\section*{Series chain of lognormal links: comments in the margin}

\paragraph{``The chain fails with its first link.''}
Three premises stand behind this phrase. The chain has $N\ge 2$ links, and it fails as soon as one of them fails. The failure times $T_1,\dots,T_N$ are statistically independent. Each $\ln T_i$ is normally distributed with mean $\ln t_{50}$ and standard deviation $\sigma>0$, so that $t_{50}$ is the median life of a link. The life of the chain is therefore $t_{\min}=\min_i T_i$. Write
\begin{equation}
z=\frac{\ln(t/t_{50})}{\sigma},\qquad
\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad
\Phi(z)=\int_{-\infty}^{z}\varphi(s)\,ds .
\label{eq:def}
\end{equation}
A link has failed by time $t$ with probability $\Phi(z)$. The chain survives $t$ if and only if every link does, and independence turns this joint event into a product:
\begin{equation}
S_N(t)=\left[1-\Phi(z)\right]^N .
\label{eq:surv}
\end{equation}

\paragraph{``The median follows at once.''}
Let $F$ be the failed fraction of chains, with $0<F<1$. Setting $S_N=1-F$ in (\ref{eq:surv}) and taking the $N$th root gives $\Phi(z)=1-(1-F)^{1/N}$. Since $\Phi$ is continuous and strictly increasing, it can be inverted:
\begin{equation}
t_{F,N}=t_{50}\exp\left\{\sigma\,\Phi^{-1}\!\left[1-(1-F)^{1/N}\right]\right\}.
\label{eq:quant}
\end{equation}
With $F=1/2$ this is the median life of the chain,
\begin{equation}
t_{50,N}=t_{50}\exp\left[\sigma\,\Phi^{-1}\!\left(1-2^{-1/N}\right)\right].
\label{eq:median}
\end{equation}
No large-$N$ step has been used. For $N\ge2$ the argument $1-2^{-1/N}$ is below $1/2$, so $\Phi^{-1}$ is negative and the chain median lies below the link median.

\paragraph{``For large $N$ the tail suffices.''}
The early failures sit at $z=-u$ with $u>0$. By symmetry $\Phi(-u)=\int_u^\infty\varphi(s)\,ds$. Write the integrand as $(1/s)\,s\varphi(s)$, use $s\varphi=-\varphi'$, and integrate by parts:
\begin{equation}
\Phi(-u)=\frac{\varphi(u)}{u}-\int_u^\infty\frac{\varphi(s)}{s^2}\,ds .
\label{eq:parts}
\end{equation}
The last integral is positive and smaller than $\Phi(-u)/u^2$. Both facts together give
\begin{equation}
\Phi(-u)=\rho(u)\,\frac{\varphi(u)}{u},\qquad
\frac{u^2}{1+u^2}<\rho(u)<1 ,
\label{eq:mills}
\end{equation}
and hence $\rho\to1$ as $u\to\infty$.

\paragraph{``Choose $a_N$ suitably.''}
The first failure is to be expected where the mean number of failed links, $N\Phi(-a)$, is one. With the tail form $\varphi(a)/a$ this condition reads
\begin{equation}
\frac{a^2}{2}+\ln a+\frac12\ln 2\pi=\ln N .
\label{eq:balance}
\end{equation}
Let $b_N=\sqrt{2\ln N}$ and put $a=b_N-\delta$. Then $a^2/2=\ln N-b_N\delta+\delta^2/2$. Dropping $\delta^2/2$ and replacing $\ln a$ by $\ln b_N$ leaves $b_N\delta=\frac12\ln(2\pi b_N^2)$. This suggests the trial value
\begin{equation}
a_N=b_N-\frac{c_N}{2b_N},\qquad
c_N=\ln\ln N+\ln4\pi ,
\label{eq:aN}
\end{equation}
because $2\pi b_N^2=4\pi\ln N$. The two simplifications need no separate defence, since the next comment proves the limit for this $a_N$ directly.

\paragraph{``One then finds a double exponential.''}
Hold a real number $x$ fixed and look at $z=-a_N+x/b_N$, that is, at $u=a_N-x/b_N$. With $y=x+c_N/2$ this is $u=b_N-y/b_N$, and
\begin{equation}
\frac{u^2}{2}=\ln N-y+\frac{y^2}{2b_N^2}.
\label{eq:square}
\end{equation}
In $\varphi(u)$ the first term supplies a factor $1/N$. The second supplies $e^{y}=e^{x}e^{c_N/2}=e^{x}\sqrt{2\pi}\,b_N$. Together with $u=b_N(1-y/b_N^2)$ and (\ref{eq:mills}) this gives, for $N$ large enough that $u>0$,
\begin{equation}
N\Phi(-u)=e^{x}\;\frac{e^{-y^2/(2b_N^2)}}{1-y/b_N^2}\;\rho(u).
\label{eq:factor}
\end{equation}
Here $y$ grows like $\frac12\ln\ln N$, while $b_N^2=2\ln N$. Both $y^2/b_N^2$ and $y/b_N^2$ therefore vanish as $N\to\infty$, and $N\Phi(-u)\to e^x$.

It remains to pass from $N\Phi$ to the power in (\ref{eq:surv}). For $0\le p<1$ one has $p\le-\ln(1-p)\le p/(1-p)$. With $p=\Phi(-u)\to0$, the quantity $-N\ln(1-p)$ has the same limit as $Np$. Hence
\begin{equation}
\lim_{N\to\infty}S_N\Big|_{z=-a_N+x/b_N}=\exp\left(-e^{x}\right).
\label{eq:gumbel}
\end{equation}

\paragraph{``So for large $N$, $\ln t_{\min}$ is approximately Gumbel, and $t_{\min}$ approximately Weibull.''}
Equation (\ref{eq:gumbel}) says that the scaled variable
\begin{equation}
X_N=\frac{b_N}{\sigma}\left[\ln t_{\min}-\left(\ln t_{50}-\sigma a_N\right)\right]
\label{eq:scaled}
\end{equation}
tends in distribution to the Gumbel law for minima, whose survival function is $\exp(-e^x)$. Its density $e^{x}\exp(-e^{x})$ peaks at $x=0$, so $\ln t_{50}-\sigma a_N$ is the mode of the approximating law for $\ln t_{\min}$. It is not the median, which lies at $x=\ln\ln2$.

Now use the limit law at finite $N$. Inserting $x=(b_N/\sigma)\ln(t/\eta_N)$ turns $e^x$ into a power of $t$:
\begin{equation}
S_N(t)\approx\exp\left[-\left(\frac{t}{\eta_N}\right)^{\beta_N}\right],\quad
\eta_N=t_{50}e^{-\sigma a_N},\quad
\beta_N=\frac{\sqrt{2\ln N}}{\sigma}.
\label{eq:weibull}
\end{equation}
The shape parameter depends on $N$. If the links themselves were Weibull, with survival $\exp[-(t/\eta)^\beta]$, the $N$th power would change the scale to $\eta N^{-1/\beta}$ and leave $\beta$ as it was. Here $\beta_N$ rises with chain length.

\paragraph{``Convergence is slow.''}
The rate can be read from (\ref{eq:factor}). Its logarithm is
\begin{equation}
\ln\left[e^{-x}N\Phi(-u)\right]=-\frac{(c_N+2x)^2}{16\ln N}
-\ln\left(1-\frac{y}{b_N^2}\right)+\ln\rho(u).
\label{eq:rate}
\end{equation}
At fixed $x$ the second term is of order $c_N/\ln N$ and the third of order $1/\ln N$. The first, of order $c_N^2/\ln N$, outweighs both as $N\to\infty$. The leading relative error of the exponent is therefore $-(\ln\ln N)^2/(16\ln N)$. Squaring the number of links halves $1/\ln N$ but raises $\ln\ln N$ by $\ln2$, which multiplies this leading term by $\frac12(1+\ln2/\ln\ln N)^2$. For $\ln\ln N>\ln2/(\sqrt2-1)$ this factor lies between $1/2$ and 1, so the term shrinks, but by less than a factor of two.

\paragraph{``The Weibull form may not be extrapolated to arbitrarily small failed fractions.''}
The limit was taken at fixed $x$. At fixed $N$ and $t\to0$ the two laws part. Let $u=\ln(t_{50}/t)/\sigma$. The chain's failed fraction is at most $N\Phi(-u)$, which is below $N\varphi(u)/u$. The Weibull fraction approaches $(t/\eta_N)^{\beta_N}=e^{b_N(a_N-u)}$. The ratio of the first fraction to the second is thus bounded by a quantity that tends to
\begin{equation}
\lim_{u\to\infty}\frac{N\varphi(u)}{u}\,e^{b_N(u-a_N)}=0 ,
\label{eq:lower}
\end{equation}
because $-u^2/2$ overrides $b_Nu$. At sufficiently small failed fractions the Weibull form therefore predicts failure too early.

\paragraph{``Example: a daisy chain of solder bumps.''}
Take a model chain of $N=200$ bumps in one series current path, which counts as failed when the first bump opens. Let the bumps obey the premises above, with an assumed median life $t_{50}=2000$ hours and an assumed $\sigma=0.5$.

For the median, $1-2^{-1/N}=0.346\,\%$ and $\Phi^{-1}=-2.70$. Equation (\ref{eq:median}) gives $t_{50,N}=518$ hours, which is 25.9\,\% of the median life of a single bump.

For the Weibull form, $b_N=3.26$ and $a_N=2.61$, so $\eta_N=542$ hours and $\beta_N=6.51$. Its median $\eta_N(\ln2)^{1/\beta_N}$ is 513 hours, which is 1.1\,\% below the value from (\ref{eq:median}).

At a failed fraction $F=0.001$ of chains, (\ref{eq:quant}) gives 220 hours. The Weibull form gives $\eta_N[-\ln(1-F)]^{1/\beta_N}=188$ hours, which is 15\,\% too early. For this model chain the discrepancy is larger at the low percentile than at the median.

Time $t$ is varied in the figure, which shows the failed fraction of chains, $1-S_N(t)$, from (\ref{eq:surv}) and from the Weibull form (\ref{eq:weibull}), with $N=200$, $t_{50}=2000$ hours and $\sigma=0.5$ held fixed. The two curves nearly coincide around the median and separate toward early times, where the Weibull form gives the larger failed fraction.

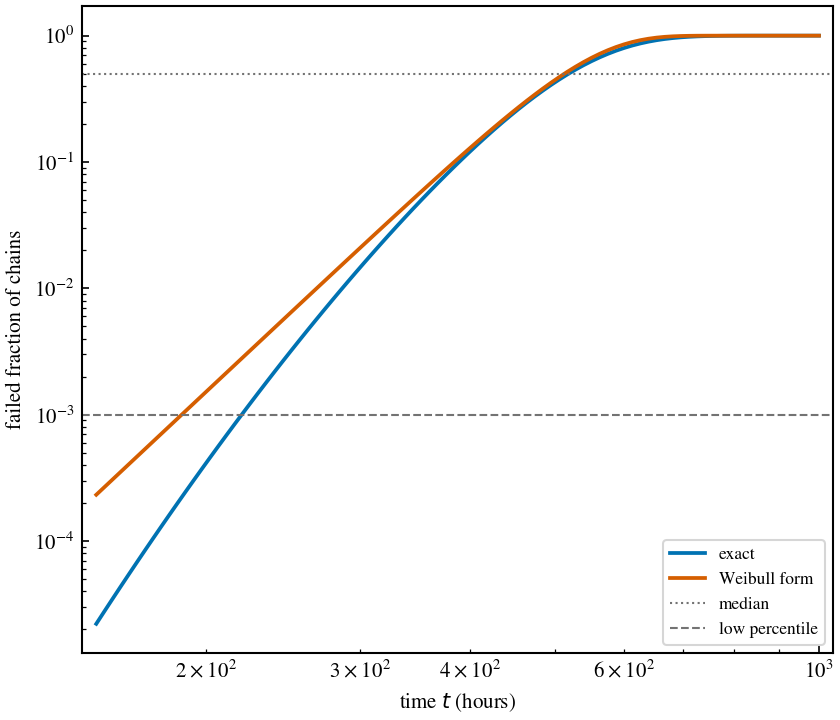

